# Sensing budget and page balance of Gray mappings

## The model

A flash cell stores $b$ bits as one of $2^b$ threshold-voltage levels, numbered $0,\dots,2^b-1$ in order of increasing voltage. The read reference $R_k$ lies between levels $k-1$ and $k$, so there are $2^b-1$ references.

A **mapping** gives each level $k$ a different $b$-bit label, whose bit $j$ is written $g_j(k)$. The bits with the same $j$, taken over all cells of a word line, form **page** $j$. The mapping is a **Gray mapping** if the labels of neighbouring levels differ in a single bit.

Reading obeys two premises:

1. One **sense** applies one reference to the whole word line and reports, for each cell, whether its threshold lies above that reference.
2. Each page is read on its own, with a fixed set of references that must serve for any stored data.

We solve the case $b=3$ completely and then compare it with general $b$. At each prompt, answer before reading on.

## Step 1: the references of one page

Take a three-bit NAND cell with this Gray mapping:

| Level | 0 | 1 | 2 | 3 | 4 | 5 | 6 | 7 |
|---|---|---|---|---|---|---|---|---|
| Lower page | 1 | 1 | 1 | 1 | 0 | 0 | 0 | 0 |
| Middle page | 1 | 1 | 0 | 0 | 0 | 0 | 1 | 1 |
| Upper page | 1 | 0 | 0 | 1 | 1 | 0 | 0 | 1 |

> **Predict.** Which references are needed to read the middle page?

The middle bit changes at $R_2$ and $R_6$. Without $R_2$, levels 1 and 2 give the same answer at every remaining reference, although their middle bits differ. So $R_2$ is necessary, and likewise $R_6$. The pair is also sufficient: the bit is 0 between them and 1 outside.

The same reasoning holds for any page. Every reference at which its bit changes is necessary. Together these references suffice, because a cell's bit is the bit of level 0, inverted once for each of them that lies below the cell's threshold. Page $j$ therefore needs

$$n_j=\sum_{k=1}^{2^b-1}\left|g_j(k)-g_j(k-1)\right|$$

senses. The lower page uses $R_4$, the middle page $R_2,R_6$, and the upper page $R_1,R_3,R_5,R_7$. These counts give the **1-2-4 mapping** its name.

## Step 2: the budget

> **Predict.** Can another Gray mapping read each of the three pages with at most two senses?

It cannot. One bit changes at each of the seven references, so each reference belongs to one page and

$$n_1+n_2+n_3=7.$$

Three pages with at most two senses each would cover at most six references. Some page needs at least three. Whether three can be reached is a separate question, since the eight labels must also be distinct.

## Step 3: all three-bit Gray mappings

Regard the labels as corners of a cube. A Gray mapping is a walk along edges that visits each corner once. Record each corner by the bits in which it differs from the starting label, so that the walk starts at 000.

Call the first bit flipped $A$. Flipping it again would revisit the start, so the second flip is another bit, $B$. Call the remaining bit $C$. With corners written in the order $ABC$, every walk begins 000, 100, 110.

> **Predict.** In how many ways can this walk be completed?

The third flip is $A$ or $C$.

- **Flip $A$**, reaching 010. The next flip must be $C$, reaching 011. The unvisited corners and 011 form a square, which can be traversed in either direction. This gives two walks.
- **Flip $C$**, reaching 111. A further flip of $A$ leads to 011 and fails: moving on to 010 is a dead end, while moving on to 001 and 101 leaves 010 unreachable. A flip of $B$ instead leads to 101, after which 001, 011, 010 are forced. This gives one walk.

| Flips at $R_1,\dots,R_7$ | $n_A$ | $n_B$ | $n_C$ | Largest count |
|---|---|---|---|---|
| $ABACABA$ | 4 | 2 | 1 | 4 |
| $ABACBAB$ | 3 | 3 | 1 | 3 |
| $ABCBABC$ | 2 | 3 | 2 | 3 |

With 8 starting labels and 6 ways to assign $A,B,C$ to the pages, these three patterns account for all 144 three-bit Gray mappings. Every row sums to 7, and two rows reach the bound of three senses.

The first row is the 1-2-4 mapping. The last row, started at 111 with $A,B,C$ as the lower, middle and upper pages, is the **2-3-2 mapping**:

| Level | 0 | 1 | 2 | 3 | 4 | 5 | 6 | 7 |
|---|---|---|---|---|---|---|---|---|
| Lower page | 1 | 0 | 0 | 0 | 0 | 1 | 1 | 1 |
| Middle page | 1 | 1 | 0 | 0 | 1 | 1 | 0 | 0 |
| Upper page | 1 | 1 | 1 | 0 | 0 | 0 | 0 | 1 |

## Step 4: read times and error rates

Let a page read take

$$t_j=t_0+n_jt_s,$$

with an assumed overhead $t_0$ of 10 µs and an assumed time per sense $t_s$ of 20 µs.

For errors, let the eight stored levels be equally likely. A cell is read as each of its neighbouring levels with probability $p\le 1/2$ per neighbour, and is otherwise read correctly. Assume $p$ = 0.004.

> **Predict.** On changing from 1-2-4 to 2-3-2, what happens to the worst page, and what happens to the average over the three pages?

A given reference is crossed upward with probability $p/8$ and downward with probability $p/8$. Either crossing corrupts the bit of the page that owns the reference. The raw bit error rate of page $j$ is therefore

$$\varepsilon_j=n_j\,\frac{2p}{8}=\frac{n_jp}{4}.$$

Both $t_j$ and $\varepsilon_j$ are linear in $n_j$, so the budget of seven fixes their averages for every three-bit Gray mapping:

$$\bar t=t_0+\frac{7}{3}t_s,\qquad \bar\varepsilon=\frac{7p}{12}.$$

The model gives these values:

| Page | 1-2-4 time (µs) | 2-3-2 time (µs) | 1-2-4 error rate | 2-3-2 error rate |
|---|---|---|---|---|
| Lower | 30 | 50 | 0.00100 | 0.00200 |
| Middle | 50 | 70 | 0.00200 | 0.00300 |
| Upper | 90 | 50 | 0.00400 | 0.00200 |
| Average | 56.7 | 56.7 | 0.00233 | 0.00233 |

The longest read time falls by 22.2 percent and the highest error rate falls by one quarter. The averages stay the same, because the sense removed from the worst case is carried by another page.

## Step 5: any number of bits

> **Predict.** What replaces 7 and 3 for general $b$, and where does the Gray property enter?

Let $d_k$ be the number of bits in which the labels of levels $k-1$ and $k$ differ. Sum the formula of Step 1 over pages and exchange the two sums:

$$\sum_{j=1}^{b}n_j=\sum_{k=1}^{2^b-1}\sum_{j=1}^{b}\left|g_j(k)-g_j(k-1)\right|=\sum_{k=1}^{2^b-1}d_k.$$

For a Gray mapping every $d_k$ equals 1. The largest count is an integer no smaller than the average count, so under the two reading premises

$$\boxed{\sum_{j=1}^{b}n_j=2^b-1,\qquad \max_j n_j\ge\left\lceil\frac{2^b-1}{b}\right\rceil}$$

where $\lceil x\rceil$ is the smallest integer not below $x$. For $b=3$ this gives the sum 7 and the bound 3 found on the cube.

Distinct labels force $d_k\ge1$, so any mapping that is not Gray has a larger sum. Counting in ordinary binary from 000 to 111 gives page counts 1, 3 and 7, a total of 11.

## Step 6: why three bits is the smallest instructive case

The 1-2-4 mapping belongs to the family of **reflected** mappings. To add a bit, write the existing list of labels followed by its reverse, and attach a new bit equal to 1 in the first half and 0 in the second. Each old count doubles and the new page has count 1. Starting from one bit, the counts become $1,2,\dots,2^{b-1}$.

> **Predict.** At which $b$ does the reflected mapping first exceed the bound?

| $b$ | Sum of counts | Bound on slowest page | Slowest reflected page |
|---|---|---|---|
| 1 | 1 | 1 | 1 |
| 2 | 3 | 2 | 2 |
| 3 | 7 | 3 | 4 |
| 4 | 15 | 4 | 8 |

It first does so at $b=3$. One bit leaves no choice of counts, and for two bits the walk around a square forces the pattern $ABA$, with counts 2 and 1. Three bits is thus the smallest cell in which the choice of Gray mapping changes the number of senses needed by the slowest page.

How far does the reflected mapping exceed the bound as more bits are added? The plot shows, on a logarithmic axis and with one step for each whole number $b$, the count $2^{b-1}$ of its slowest page, the average count $(2^b-1)/b$ shared by all Gray mappings, and the bound obtained by rounding that average up. The slowest reflected page meets the bound for one and two bits, but the gap then widens from 4 senses against 3 at $b=3$ to 32 against 11 at $b=6$.

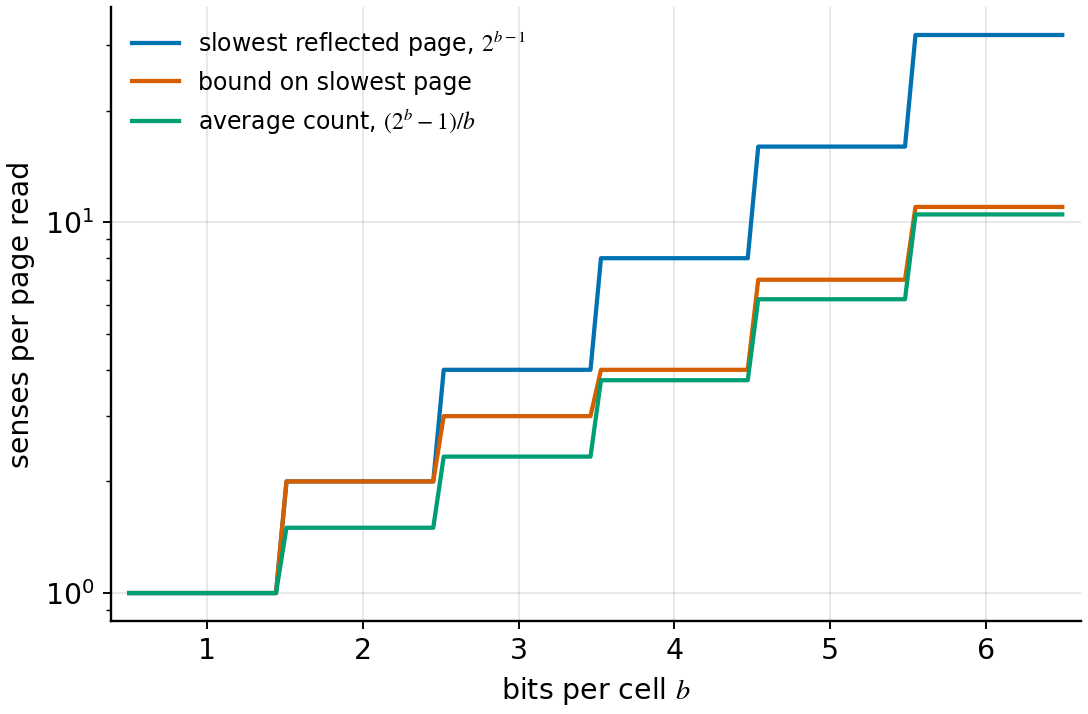

